Step coverage in a contact hole: the effect of a reacting bottom

For chemical vapour deposition in a cylindrical hole of depth H and diameter d, a diffusion model with Knudsen transport and a first-order wall reaction of small sticking probability s gives the ratio of the growth rate at the bottom to that at the top as

S₀ = 1/cosh[(H/d)√(3s)].   (1)

One assumption behind this formula is that the bottom of the hole consumes no precursor. We find the step at which that assumption enters, replace it with a bottom that reacts like the side wall, and derive the correction. We then evaluate the correction for a model of tungsten fill from WF₆ and hydrogen in a 10:1 contact, first at fixed s and then with s fitted to a coverage reading. The two cases have different answers, because a fit absorbs the correction into s.

1. The model

The coordinate z runs down the axis from the mouth, z = 0, to the bottom, z = H. A prime means a derivative with respect to z, and a flux is positive when it points down the hole. The aspect ratio is A = H/d and the cross-sectional area is a = πd²/4. There are five premises.

(a) Fixed geometry. The hole is a straight circular cylinder with a flat bottom. The temperature is uniform, the gas is in a steady state, and H and d are held fixed. The results are therefore ratios of growth rates for the stated geometry.

(b) One limiting species. The overall reaction WF₆ + 3 H₂ → W + 6 HF deposits one tungsten atom for each WF₆ molecule consumed. The model follows the number density n(z) of WF₆. It lumps the influence of hydrogen and HF into an effective sticking probability s, the probability that a WF₆ molecule striking the surface deposits its tungsten atom. We take s to be independent of position and of n, which makes the reaction first order.

(c) Small sticking probability. We take s ≪ 1 and use the impingement flux of an equilibrium gas, nv/4, where v is the mean thermal speed of WF₆. The consumption per unit area and time is then kn, with k = sv/4.

(d) Knudsen transport. Molecules collide with the walls and not with one another, and those that do not react are re-emitted diffusely. The density is taken as uniform over each cross-section. The axial flux is J = −Dn′, with the Knudsen diffusivity of a long circular tube, D = vd/3. This local law is applied over the whole depth, up to both ends.

(e) No bottom consumption. No net flux crosses the plane z = H.

Premises (a) to (d) are kept throughout, and (e) is the one we drop. If Ω is the volume per tungsten atom in the film, the local growth rate is Ωkn. The step coverage is the ratio of this rate at the bottom to its value on the side wall just inside the mouth. Since Ω and k are the same at both places, it equals n(H)/n(0). We write S₀ for this ratio with premise (e) and S for the ratio without it.

2. Where the assumption enters

Take a thin slice of the hole of thickness Δz. Diffusion delivers a net aDn″Δz molecules to it per unit time. Its strip of side wall has area πdΔz and removes kn molecules per unit area and time. In the steady state the two are equal:

(πd²/4) D n″ = πd k n.

Inserting k = sv/4 and D = vd/3 gives

n″ = m²n,   m² = 4k/(Dd) = 3s/d².   (2)

The thermal speed has cancelled, so temperature and molecular mass act on the profile through s and in no other way. The length 1/m is the decay length of the precursor density. The depth measured in that unit is

φ = mH = A√(3s).   (3)

The bottom has not yet appeared, because the slice balance involves the side wall alone. The general solution of (2), written in terms of the density and its slope at the bottom, is

n(z) = n(H) cosh[m(H − z)] − [n′(H)/m] sinh[m(H − z)].

Setting z = 0 and dividing by n(H) gives

n(0)/n(H) = cosh φ − [n′(H)/(m n(H))] sinh φ.   (4)

For a given φ, the coverage is thus fixed by one further quantity, the relative slope n′(H)/n(H) at the bottom. The density at the mouth sets the scale of the whole profile and cancels from the ratio.

This is where premise (e) enters. Zero flux at the bottom means n′(H) = 0, which removes the second term of (4) and leaves S₀ = 1/cosh φ, the formula (1). That formula therefore credits the bottom with a growth rate Ωkn(H), while its mass balance sends no molecules there to supply the growth.

3. Letting the bottom react

Now give the bottom the same sticking probability as the side wall. The flux arriving by diffusion must equal the flux consumed:

−D n′(H) = k n(H).   (5)

The slope at the bottom is negative, as it has to be for precursor to flow onto that surface. The bracket in (4) becomes −β, where

β = k/(Dm) = √(3s)/4 = φ/(4·A).   (6)

The density profile is

n(z) = n(H) [cosh(m(H − z)) + β sinh(m(H − z))],   (7)

and the step coverage is

S = 1/(cosh φ + β sinh φ).   (8)

The added term is positive, so at a given s the formula (1) overestimates the coverage of this model. To isolate the change, divide (8) by (1):

S/S₀ = 1/(1 + x),   x = β tanh φ.   (9)

The relative loss of coverage, 1 − S/S₀, is x/(1 + x). Expanding in x gives the first correction:

S ≈ S₀ [1 − (√(3s)/4) tanh(A√(3s))].   (10)

The remainder follows from the identity 1/(1 + x) = 1 − x + x²/(1 + x). The first-order estimate x exceeds the full relative loss by x²/(1 + x), which is a fraction x of that loss. The size of the correction therefore also tells us how accurately (10) represents (8).

Two bounds follow from tanh φ < 1 and tanh φ < φ:

x < √(3s)/4   and   x < 3sA/4.   (11)

The second is the tighter one for φ < 1, and the first for φ > 1. At fixed s the relative loss grows with aspect ratio, but it stays below √(3s)/4 however deep the hole is. If a relative error t in the coverage is acceptable, (11) shows that premise (e) may be kept whenever s ≤ 16t²/3 or s ≤ 4t/(3·A). Either condition is sufficient.

4. What the correction means

The bottom has area πd²/4 and the side wall has area πdH. Their ratio is

ε = 1/(4·A),

and (6) can be written β = εφ. This area ratio governs the correction in three ways.

The first is the share of the precursor that the bottom takes. From (7), the number of molecules entering the mouth per unit time is −aDn′(0) = aDm n(H)(sinh φ + β cosh φ). The bottom consumes ak n(H) = aDmβ n(H) of them. Its share is

f = β/(sinh φ + β cosh φ).   (12)

As φ tends to zero at fixed A, the density becomes uniform and f tends to 1/(4·A + 1), the bottom's share of the total inner area. For φ > 0 the share is smaller, since sinh φ > φ and cosh φ > 1.

The second is the shortfall from perfect coverage. Expanding (8) for small φ gives

1 − S ≈ φ²/2 + βφ = (3/2)sA² [1 + 1/(2·A)].   (13)

The bottom increases the shortfall by the fraction 1/(2·A), which is twice its area ratio. The factor of two comes from the distance travelled. By Fick's law, a sink that removes Q molecules per unit time at depth z lowers the density at the bottom, relative to the mouth, by Qz/(aD). With a nearly uniform density, the sinks on the side wall lie at a mean depth H/2, whereas the sink on the bottom lies at depth H. Each molecule consumed on the bottom therefore counts twice as much as the average molecule consumed on the side wall.

The third is an equivalent depth. To first order in β, cosh φ + β sinh φ equals cosh(φ + β). Since φ + β = (A + 1/4)√(3s), we have

S ≈ 1/cosh[((H + d/4)/d)√(3s)].   (14)

To this order, a hole with a reacting bottom has the coverage that (1) gives for a hole deeper by d/4. An extra length d/4 of side wall has area πd × d/4, which is the area of the bottom. The first correction can thus be applied by replacing A with A + 1/4 in (1).

5. Size of the correction in the tungsten contact

Take a contact with d = 50 nm and H = 500 nm, so that A = 10. Suppose that the bottom-to-top ratio of growth rates is read as Sᵣ = 0.80. This is a made-up reading for the example. The values of s fitted to it, and all the numbers that follow, belong to the model and are not measured properties of the WF₆ chemistry.

Fitting (1) to the reading gives

φ₀ = arcosh(1/Sᵣ) = 0.693,   s₀ = φ₀²/(3·A²) = 0.00160.

The fitted value satisfies s₀ ≪ 1, as premise (c) requires. The decay length 1/m is 721 nm, which is longer than the hole is deep.

Now hold s at s₀ and let the bottom react. Equation (6) gives β₀ = 0.0173, and tanh φ₀ = 0.600. The first correction in (10) is a relative loss of

x = 1.04 %.

The full expression (8) gives S = 0.7918 in place of 0.80. That is a relative loss of 1.03 %, or 0.82 percentage points of coverage. The first-order formula (10) gives 0.7917. The equivalent-depth formula (14), with an added depth of 12.5 nm, gives 0.7916.

By (12), the bottom takes 2.25 % of the WF₆ consumed in the hole, while it makes up 2.44 % of the inner area. The shortfall 1 − S rises by 4.1 % of its former value, somewhat less than the 5.0 % that (13) gives in the limit of small φ.

The table repeats the comparison at the same aspect ratio for three assumed values of s. The last two columns give the relative loss of coverage, first from (10) and then from (9).

s | S₀ | S | first-order loss (%) | full loss (%)
0.0001 | 0.9852 | 0.9845 | 0.0743 | 0.0742
0.001 | 0.8667 | 0.8608 | 0.683 | 0.678
0.01 | 0.3431 | 0.3297 | 4.07 | 3.91

The relative loss grows as the coverage worsens, because β and tanh φ both increase with s. For a tolerance of t = 0.02, the conditions that follow (11) allow premise (e) to be kept up to s = 0.00267 in this contact, and up to s = 0.00213 at any aspect ratio. The fitted s₀ lies below both limits.

6. What happens when s is fitted

Section 5 compared two formulas at the same s. When s is fitted, each formula is made to reproduce the same reading, so the two agree on the coverage of the calibration hole by construction. They disagree on s. Let s₁ be the value obtained by fitting (8).

We need the sensitivity of the coverage to s. Since φ is proportional to √s, differentiating (1) shows that a small change Δs produces

ΔS₀/S₀ = −(φ/2) tanh φ × Δs/s.   (15)

Letting the bottom react and changing s at the same time therefore changes the coverage, to first order, by

ΔS/S = −[β + (φ/2)(Δs/s)] tanh φ.   (16)

For the reading to be reproduced, the bracket must vanish. This requires Δs/s = −2β/φ = −1/(2·A), or, to the same order,

s₀/s₁ ≈ 1 + 1/(2·A).   (17)

The reading has dropped out. To first order, a fit that ignores the bottom overestimates s by a fraction set by the aspect ratio alone. It does so because it must attribute to the side wall the depletion that the bottom causes.

Without expansion, the corrected fit is the solution φ₁ of

cosh φ₁ + εφ₁ sinh φ₁ = 1/Sᵣ,   s₁ = φ₁²/(3·A²).   (18)

The left side rises steadily from 1 without limit, so there is one positive root for each reading between 0 and 1. The right side equals cosh φ₀, and the added term on the left is positive, so φ₁ < φ₀.

A bound in the other direction comes from the power series

cosh φ + εφ sinh φ = Σ (1 + 2jε) φ²ʲ/(2j)!,

summed over j = 0, 1, 2, … By Bernoulli's inequality, 1 + 2jε ≤ (1 + 2ε)ʲ, with strict inequality for j ≥ 2. The series is therefore less than cosh[φ√(1 + 2ε)]. Applied to (18), this gives φ₀ < φ₁√(1 + 2ε). Squaring and combining the two bounds, we find

1 < s₀/s₁ < 1 + 1/(2·A).   (19)

The first-order estimate (17) is thus also an upper bound on the bias, whatever the reading.

For the tungsten contact, (18) gives φ₁ = 0.676 and s₁ = 0.00153, against s₀ = 0.00160. The uncorrected fit is too high by 4.99 %, just under the bound of 5 %. This is larger than the 1.03 % change of coverage at fixed s because the coverage responds weakly to s here: the factor (φ/2) tanh φ in (15) is 0.208.

The same factor converts an uncertainty in the reading into an uncertainty in s. Suppose that the reading is uncertain by ±0.01. Then (15) gives a relative uncertainty in s of ±6.0 %, which exceeds the bias. To first order, the bias is the larger of the two when the reading is uncertain by less than xSᵣ = 0.0083.

7. Carrying the fit to another hole

Suppose that s, fitted at aspect ratio A, is used to predict the coverage of a hole of aspect ratio A₂, with s taken to be the same in both holes. There are two consistent routes: formula (1) with s₀, or formula (8) with s₁.

Equation (16) gives their difference. In the new hole the uncorrected route has φ = φ₀A₂/A. The parameter β does not depend on aspect ratio, so to first order it keeps the value β₀ = φ₀/(4·A). Inserting these with Δs/s = −1/(2·A) gives

ΔS/S ≈ β₀ (A₂/A − 1) tanh(φ₀A₂/A),   (20)

where ΔS is the corrected prediction minus the uncorrected one. The difference vanishes at A₂ = A, as the fit demands. It is positive for larger aspect ratios and negative for smaller ones. The uncorrected fit has spread the bottom's effect over the side wall as an increase in s. In a deeper hole that increase acts on more side wall, although the bottom has not grown, so the uncorrected route predicts too much depletion.

The table uses the calibration at A = 10. The relative differences are taken with respect to the uncorrected prediction.

A₂ | (1) with s₀ | (8) with s₁ | full difference (%) | estimate (20) (%)
5 | 0.9428 | 0.9402 | −0.274 | −0.289
20 | 0.4706 | 0.4775 | 1.47 | 1.53
30 | 0.2462 | 0.2542 | 3.27 | 3.36

The sign of the correction thus depends on what is held fixed. At fixed s, a reacting bottom lowers the coverage of every hole. At a fixed calibration reading, it raises the predicted coverage of the two holes in the table that have a larger aspect ratio than the calibration hole.

How does the correction vary with aspect ratio in each of these two cases? The plot shows the relative difference between (8) and the uncorrected prediction, (1) with s₀, against A₂, for the reading Sᵣ = 0.80 at A = 10. With s held at s₀ the difference is negative throughout and levels off at a loss of about 1.7 %, whereas with the refitted s₁ it changes sign at A₂ = A and then keeps rising, close to the estimate (20).

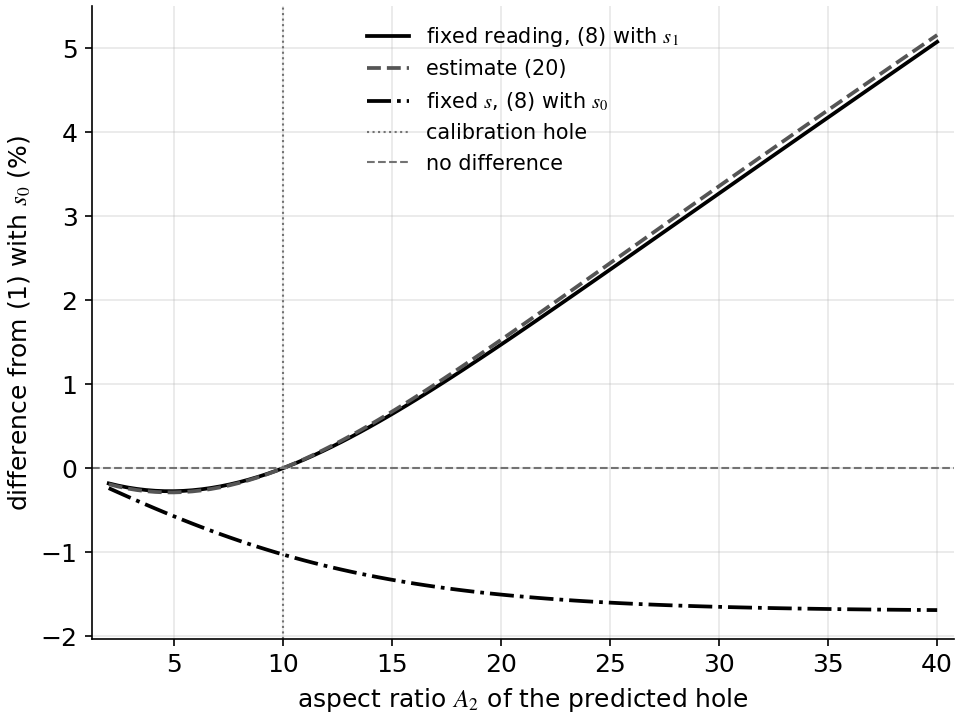

A fitted s must therefore be used with the formula that produced it. Putting s₀ into (8) counts the bottom twice, once in the fitted value and once in the boundary condition, and returns 0.7918 for a hole whose reading was 0.80. Under premises (a) to (d), with the same s on the bottom and the side wall, the consistent description of this contact is formula (8) with s₁ = 0.00153.